\section*{Crystal truncation rod with relaxation and roughness}

\subsection*{Model and result}

A semi-infinite crystal consists of identical atomic layers of spacing $d$. The $z$ axis points outward, and the ideal position of layer $n$ is $z=nd$. On the specular rod the scattering vector is normal to the layers and has length $q=2\pi l/d$, so that Bragg points lie at integer $l$ and anti-Bragg points at half-integer $l$. The lateral positions of the atoms do not enter the phase $qz$. The premises are these.

\begin{enumerate}
\item The scattering is kinematic, without refraction. An atom at height $z$ contributes $fe^{iqz}$, where $f(l)$ includes the thermal factor and is the same in every layer. The attenuation with depth is taken to zero after the layers have been summed, and $l$ is positive and not an integer.
\item The layers $n\le 0$ are full, and layer $n\ge 1$ has occupancy $\beta^n$ with $0\le\beta<1$. There are no overhangs, so the surface consists of terraces.
\item The top layer of every terrace is displaced by $\epsilon d$, with $\epsilon>0$ outward. All other atoms keep their ideal positions.
\item The terraces scatter coherently: the amplitude $F$, taken per atomic site of one layer, is the average over the area.
\end{enumerate}

The intensity along the rod is then
\begin{equation}\label{rod}
|F|^2=\frac{|f|^2}{4\sin^2\pi l}\,R(l,\epsilon)\,T(l,\beta),
\end{equation}
with the relaxation factor
\begin{equation}\label{relax}
R=1+4\sin^2(\pi l)\,(1-\cos\delta)-2\sin(2\pi l)\sin\delta,\qquad \delta=2\pi l\epsilon,
\end{equation}
and the roughness factor
\begin{equation}\label{rough}
T=\frac{(1-\beta)^2}{1+\beta^2-2\beta\cos 2\pi l}=\frac{1}{1+4w\sin^2\pi l},\qquad w=\frac{\beta}{(1-\beta)^2}.
\end{equation}
The root-mean-square deviation of the surface height from its mean is $d\sqrt{w}$.

The ideal surface has $R=T=1$ and gives $|F|^2=|f|^2/4$ at an anti-Bragg point. For a smooth surface, at fixed $l$,
\begin{equation}\label{linear}
\frac{|F|^2}{|f|^2}=\frac{1}{4\sin^2\pi l}-2\pi l\epsilon\cot\pi l+O(\epsilon^2).
\end{equation}
To first order an outward shift therefore raises the rod below each Bragg point, lowers it above, and leaves the anti-Bragg points unchanged. Roughness lowers the rod by a factor that is symmetric about each Bragg point and reaches $(1-\beta)^2/(1+\beta)^2$ at the anti-Bragg points.

\subsection*{The inverse problem}

The model is applied to the (111) face of a thick platinum contact. Platinum is face-centred cubic (structure as listed with the compiled values of Changle Li, 2021), so its (111) layers are identical and equally spaced, and $l=1$ is the 111 reflection. Division of the X-ray intensity by $|f|^2$ and by the geometrical factors of the measurement leaves the reduced intensity
\begin{equation}\label{reduced}
Y(l)=K\,\frac{R(l,\epsilon)\,T(l,\beta)}{4\sin^2\pi l},
\end{equation}
where $K$ is an unknown constant scale. The following readings, in arbitrary units, were made for this exercise and rounded; what is inferred from them describes the model surface and is no measured property of platinum.

\begin{center}
\begin{tabular}{c|cccccc}
$i$ & 1 & 2 & 3 & 4 & 5 & 6\\ \hline
$l_i$ & $1/2$ & $3/4$ & $5/4$ & $9/10$ & $7/4$ & $9/4$\\
$Y_i$ & 6.94 & 20.6 & 13.2 & 135 & 25.5 & 9.96
\end{tabular}
\end{center}

The readings have independent errors, each with the relative standard deviation $s=0.02$. Sought are $\epsilon$, $\beta$ and $K$ with their standard errors, under the further premise $|\epsilon|<1/10$. The first three readings determine the parameters, and the last three test the model.

\paragraph{Solution.} The relaxation is the root of
\begin{equation}\label{ratio}
\frac{Y_2}{Y_3}=\rho(\epsilon)\equiv\frac{3-2\sqrt2\,\cos(3\pi\epsilon/2+\pi/4)}{3-2\sqrt2\,\cos(5\pi\epsilon/2-\pi/4)},
\end{equation}
which contains neither $K$ nor $\beta$. With $R_i=R(l_i,\epsilon)$ evaluated at this root, define
\begin{equation}\label{udef}
u=\frac{Y_2R_1}{2Y_1R_2},\qquad g=\sqrt{\frac{u}{2-u}}.
\end{equation}
The other two parameters are
\begin{equation}\label{solution}
\beta=\frac{g-1}{g+1},\qquad K=\frac{2Y_2}{(2-u)R_2}.
\end{equation}
A solution exists if and only if $\rho(-1/10)<Y_2/Y_3<\rho(1/10)$ and $1\le u<2$, and it is then unique.

\paragraph{Errors.} Let $x_i=\Delta\ln Y_i$ be the error of reading $i$. The sensitivity of the rod to relaxation is
\begin{equation}\label{sens}
a(l)=\frac{\partial\ln R}{\partial\epsilon}=\frac{4\pi l}{R}\left[2\sin^2(\pi l)\sin\delta-\sin(2\pi l)\cos\delta\right].
\end{equation}
With $a_i=a(l_i)$, put
\begin{equation}\label{coeffs}
D=a_2-a_3,\qquad \lambda=\frac{a_2-a_1}{D},\qquad G=\frac{(1+\beta)(1+\beta^2)}{2(1-\beta)}.
\end{equation}
To first order in the $x_i$ the errors of the parameters are
\begin{equation}\label{matrix}
\begin{pmatrix}\Delta\epsilon\\ \Delta\beta\\ \Delta\ln K\end{pmatrix}=M\begin{pmatrix}x_1\\x_2\\x_3\end{pmatrix},\qquad
M=\begin{pmatrix}0&1/D&-1/D\\ -G&G(1-\lambda)&G\lambda\\ -g^2&1-a_2/D+g^2(1-\lambda)&a_2/D+g^2\lambda\end{pmatrix}.
\end{equation}
Their covariance matrix is $s^2MM^{\mathsf T}$. In particular, the standard errors of $\epsilon$ and $\beta$ and their correlation coefficient are
\begin{equation}\label{sigmas}
\sigma_\epsilon=\frac{\sqrt2\,s}{D},\qquad \sigma_\beta=GNs,\qquad r_{\epsilon\beta}=\frac{1-2\lambda}{\sqrt2\,N},
\end{equation}
where $N^2=1+(1-\lambda)^2+\lambda^2$.

\subsection*{Values inferred from the readings}

The ratio $Y_2/Y_3=1.561$ lies between $\rho(-1/10)=0.103$ and $\rho(1/10)=12.4$. The root of Eq.~\eqref{ratio} is $\epsilon=0.0172$, and it gives the following factors and sensitivities.

\begin{center}
\begin{tabular}{cccc}
$i$ & $l_i$ & $R_i$ & $a_i$\\ \hline
1 & $1/2$ & $1.006$ & $0.67$\\
2 & $3/4$ & $1.169$ & $8.69$\\
3 & $5/4$ & $0.749$ & $-17.96$
\end{tabular}
\end{center}

Equation~\eqref{udef} yields $u=1.277$, inside the allowed interval, and $g=1.330$. The error coefficients are $D=26.7$, $\lambda=0.301$ and $G=0.678$. The result is
\begin{equation}\label{values}
\epsilon=0.0172\pm0.0011,\qquad \beta=0.142\pm0.017,\qquad K=48.8\pm2.7,
\end{equation}
with $r_{\epsilon\beta}=0.22$. The top layer lies outward of its ideal position by 1.7\% of a layer spacing, which is more than ten standard errors. The root-mean-square roughness is $(0.44\pm0.04)\,d$, and it reduces the anti-Bragg intensity to 0.57 of that of a smooth surface with the same relaxation.

\subsection*{Proof of the rod formula}

Consider first one terrace whose top layer has the ideal height zero. Write $\varphi=2\pi l$, and let the amplitude fall by $e^{-\eta}$ for each layer of depth, with $\eta>0$. The displaced top layer contributes $fe^{i\delta}$, and the layers below it form a geometric series. The amplitude of the terrace is $fA$, with
\begin{equation}\label{amp}
A=e^{i\delta}+\lim_{\eta\to0^+}\sum_{n=1}^{\infty}e^{-(i\varphi+\eta)n}
=e^{i\delta}+\frac{1}{e^{i\varphi}-1}
=e^{i\delta}-\frac12-\frac{i}{2}\cot\pi l .
\end{equation}
The limit exists because $l$ is not an integer. Adding the squares of the real and imaginary parts and using $1+\cot^2\pi l=1/\sin^2\pi l$ gives
\begin{equation}\label{ampsq}
|A|^2=\frac{1}{4\sin^2\pi l}+1-\cos\delta-\cot(\pi l)\sin\delta .
\end{equation}
Multiplication by $4\sin^2\pi l$ turns the right side into $R$ of Eq.~\eqref{relax}. Since $1-\cos\delta$ is of second order and $\sin\delta=\delta+O(\delta^3)$, Eq.~\eqref{linear} follows as well.

A fraction $\beta^h$ of the area is covered by layer $h\ge0$, and a fraction $\beta^{h+1}$ is also covered by the next layer. The terraces that end with layer $h$ thus have the area fraction $p_h=(1-\beta)\beta^h$. By the third premise each of them is a copy of the terrace in Eq.~\eqref{amp} raised by $hd$, so its amplitude is $fAe^{i\varphi h}$. The average over the area factorises:
\begin{equation}\label{factor}
F=fAP,\qquad P=\sum_{h=0}^{\infty}p_he^{i\varphi h}=\frac{1-\beta}{1-\beta e^{i\varphi}} .
\end{equation}
Then $|P|^2$ is the first form of $T$ in Eq.~\eqref{rough}, which proves Eq.~\eqref{rod}. The second form follows from $1+\beta^2-2\beta\cos2\pi l=(1-\beta)^2+4\beta\sin^2\pi l$. The moments of the height distribution are
\begin{equation}
\sum_h hp_h=\frac{\beta}{1-\beta},\qquad \sum_h h^2p_h=\frac{\beta(1+\beta)}{(1-\beta)^2},
\end{equation}
so its variance is $w$.

\subsection*{Proof of the inversion}

At $l=1/2$ one has $\cos2\pi l=-1$ and $\sin^2\pi l=1$. At $l=3/4$ and $l=5/4$ one has $\cos2\pi l=0$ and $\sin^2\pi l=1/2$. Equation~\eqref{reduced} becomes
\begin{equation}\label{three}
Y_1=\frac{KR_1}{4}\,\frac{(1-\beta)^2}{(1+\beta)^2},\qquad
Y_{2,3}=\frac{KR_{2,3}}{2}\,\frac{(1-\beta)^2}{1+\beta^2}.
\end{equation}
Hence $Y_2/Y_3=R_2/R_3$. Because $\sin2\pi l$ is $-1$ at $l=3/4$ and $+1$ at $l=5/4$,
\begin{equation}
R_2=3-2\cos\frac{3\pi\epsilon}{2}+2\sin\frac{3\pi\epsilon}{2},\qquad
R_3=3-2\cos\frac{5\pi\epsilon}{2}-2\sin\frac{5\pi\epsilon}{2}.
\end{equation}
Combining each cosine and sine into one cosine gives Eq.~\eqref{ratio}.

Numerator and denominator of $\rho$ are positive, since $2\sqrt2<3$. For $|\epsilon|<1/10$ the argument of the cosine in the numerator lies between $\pi/10$ and $2\pi/5$, so the numerator increases with $\epsilon$. The argument in the denominator lies between $-\pi/2$ and $0$, so the denominator decreases. Thus $\rho$ increases strictly, $D=\mathrm{d}\ln\rho/\mathrm{d}\epsilon$ is positive, and each ratio between $\rho(-1/10)$ and $\rho(1/10)$ belongs to one value of $\epsilon$. As $\rho(0)=1$, the shift is outward when $Y_2>Y_3$.

Inserting Eq.~\eqref{three} into Eq.~\eqref{udef} gives
\begin{equation}\label{ubeta}
u=\frac{(1+\beta)^2}{1+\beta^2},\qquad 2-u=\frac{(1-\beta)^2}{1+\beta^2},\qquad g=\frac{1+\beta}{1-\beta}.
\end{equation}
The last relation maps $0\le\beta<1$ one to one onto $g\ge1$, that is, onto $1\le u<2$. Solving it for $\beta$, and solving the expression for $Y_2$ for $K$, proves Eq.~\eqref{solution}.

The value of $\epsilon$ does not depend on the geometric form of $p_h$. For any real weights on integer heights, $P(2-l)$ is the complex conjugate of $P(l)$, so $|P|^2$ is the same at $l=3/4$ and $l=5/4$ and cancels from the ratio, provided it is not zero. Reversing the height distribution, $h\to-h$, also conjugates $P$. The rod therefore cannot distinguish islands from pits with the mirrored distribution.

At $\epsilon=0$, Eq.~\eqref{sens} gives $a_1=0$, $a_2=3\pi$ and $a_3=-5\pi$, so that $\ln\rho=8\pi\epsilon+O(\epsilon^2)$. The first-order estimate from the readings is
\begin{equation}
\epsilon\approx\frac{1}{8\pi}\ln\frac{Y_2}{Y_3}=0.0177,
\end{equation}
which differs from the root in Eq.~\eqref{values} by less than $\sigma_\epsilon$.

\subsection*{Proof of the error formulas}

Varying the logarithm of Eq.~\eqref{ratio} gives $x_2-x_3=D\,\Delta\epsilon$, which is the first row of $M$. The quantity $u$ depends on the readings both directly and through $\epsilon$:
\begin{equation}\label{du}
\Delta\ln u=x_2-x_1-(a_2-a_1)\Delta\epsilon=-x_1+(1-\lambda)x_2+\lambda x_3 .
\end{equation}
From Eq.~\eqref{ubeta},
\begin{equation}
\frac{\mathrm{d}\ln u}{\mathrm{d}\beta}=\frac{2}{1+\beta}-\frac{2\beta}{1+\beta^2}=\frac1G ,
\end{equation}
so $\Delta\beta=G\,\Delta\ln u$, which is the second row. The logarithm of $K$ in Eq.~\eqref{solution} varies by
\begin{equation}
\Delta\ln K=x_2-a_2\Delta\epsilon+g^2\,\Delta\ln u ,
\end{equation}
where $u/(2-u)=g^2$ was used. Substituting $\Delta\epsilon$ and Eq.~\eqref{du} gives the third row.

Independent errors have $\langle x_ix_j\rangle=s^2$ for $i=j$ and zero otherwise, so the covariance matrix of the parameters is $s^2MM^{\mathsf T}$. The first two rows of $M$ have the lengths $\sqrt2/D$ and $GN$ and the scalar product $G(1-2\lambda)/D$, from which Eq.~\eqref{sigmas} follows. Differentiating $\sqrt w=\sqrt\beta/(1-\beta)$ gives, for $\beta>0$, the standard error of the roughness in units of $d$:
\begin{equation}
\sigma_{\sqrt w}=\frac{1+\beta}{2\sqrt\beta\,(1-\beta)^2}\,\sigma_\beta .
\end{equation}
At fixed $s$ the error $\sigma_\epsilon$ is independent of the roughness, whereas $\sigma_\beta$ grows with $\beta$ through $G$.

\subsection*{Errors shared by the readings}

Equation~\eqref{matrix} also carries errors that are not independent. A common error of scale, $x_1=x_2=x_3$, changes $K$ and leaves $\epsilon$ and $\beta$ unchanged, because the first two rows of $M$ sum to zero.

A wrong thermal factor in $|f|^2$ that leaves a factor $e^{-Bl^2}$ in the reduced intensities gives $x_i=-Bl_i^2$. Since $l_3^2-l_2^2=1$ and $l_2^2-l_1^2=5/16$,
\begin{equation}
\Delta\epsilon=\frac{B}{D},\qquad \Delta\beta=-GB\left(\frac{5}{16}+\lambda\right).
\end{equation}
An assumed $B=0.02$ shifts $\epsilon$ by $0.00075$ and $\beta$ by $-0.0083$, each by less than its standard error.

If the reduced intensities belong to $l_i+\tau$ but are assigned to $l_i$, then $x_i=\tau\,\partial\ln Y/\partial l$ to first order in $\tau$. For an unrelaxed surface,
\begin{equation}
\frac{\partial\ln Y}{\partial l}=-2\pi\cot\pi l-\frac{4\pi w\sin2\pi l}{1+4w\sin^2\pi l}.
\end{equation}
Because $u=(1+4w)/(1+2w)$, this slope is $2\pi u$ at $l=3/4$ and $-2\pi u$ at $l=5/4$. With $D=8\pi$ the offset produces the apparent relaxation
\begin{equation}
\Delta\epsilon=\frac{u\tau}{2}.
\end{equation}
On an unrelaxed surface with the inferred roughness, an offset $\tau=0.0017$ thus imitates a relaxation equal to the $\sigma_\epsilon$ of Eq.~\eqref{values}.

\subsection*{Test with the remaining readings}

Equation~\eqref{reduced} with the inferred parameters predicts values $\hat Y_j$ for $j=4,5,6$. The gradient of $\ln Y$ with respect to $(\epsilon,\beta,\ln K)$ is the row vector
\begin{equation}
v=\left(a(l),\;-\frac{4(1+\beta)\,T\sin^2\pi l}{(1-\beta)^3},\;1\right),
\end{equation}
where the second entry follows from Eq.~\eqref{rough} and $\mathrm{d}w/\mathrm{d}\beta=(1+\beta)/(1-\beta)^3$. The error of $\ln\hat Y_j$ is $v_jM(x_1,x_2,x_3)^{\mathsf T}$, which is independent of the error of reading $j$. The residual $\ln(Y_j/\hat Y_j)$ therefore has the standard deviation
\begin{equation}
\sigma_j=s\sqrt{1+v_jMM^{\mathsf T}v_j^{\mathsf T}} .
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
$l_j$ & $Y_j$ & $\hat Y_j$ & $\ln(Y_j/\hat Y_j)$ & $\sigma_j$\\ \hline
$9/10$ & 135 & 133 & $0.016$ & $0.051$\\
$7/4$ & 25.5 & 24.9 & $0.024$ & $0.034$\\
$9/4$ & 9.96 & 10.2 & $-0.021$ & $0.041$
\end{tabular}
\end{center}

The readings at $l=7/4$ and $l=9/4$ have the same roughness factor as that at $l=3/4$, so they test the relaxation factor. The reading at $l=9/10$ has a different roughness factor and tests the height distribution as well. Each residual is smaller in magnitude than its standard deviation, so the three further readings are consistent with the parameters of Eq.~\eqref{values}.

The figure compares the six readings, divided by the ideal rod $K/(4\sin^2\pi l)$, with the product $RT$ and its two factors for $\epsilon=0.0172$, $\beta=0.142$ and $K=48.8$. The roughness factor $T$ is symmetric about each Bragg point and falls to 0.57 at the anti-Bragg points, whereas the relaxation factor $R$ raises the rod below each Bragg point and lowers it above, by an amount that grows with $l$. The product passes through the first three readings by construction and close to the last three, which were not used to determine it.

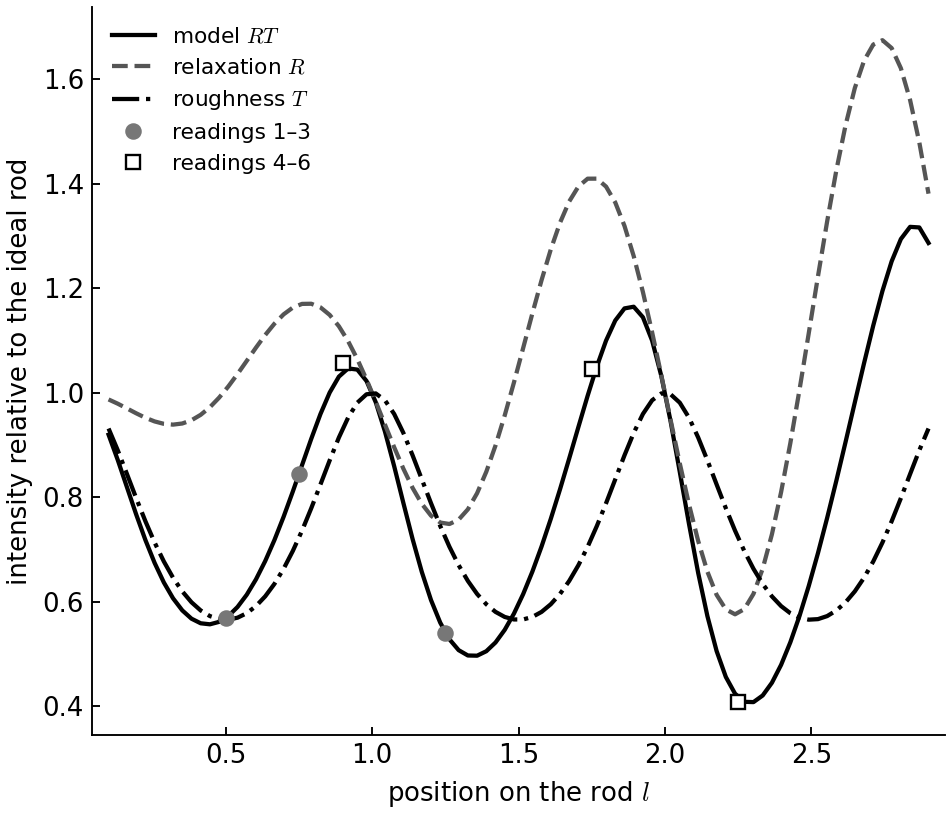

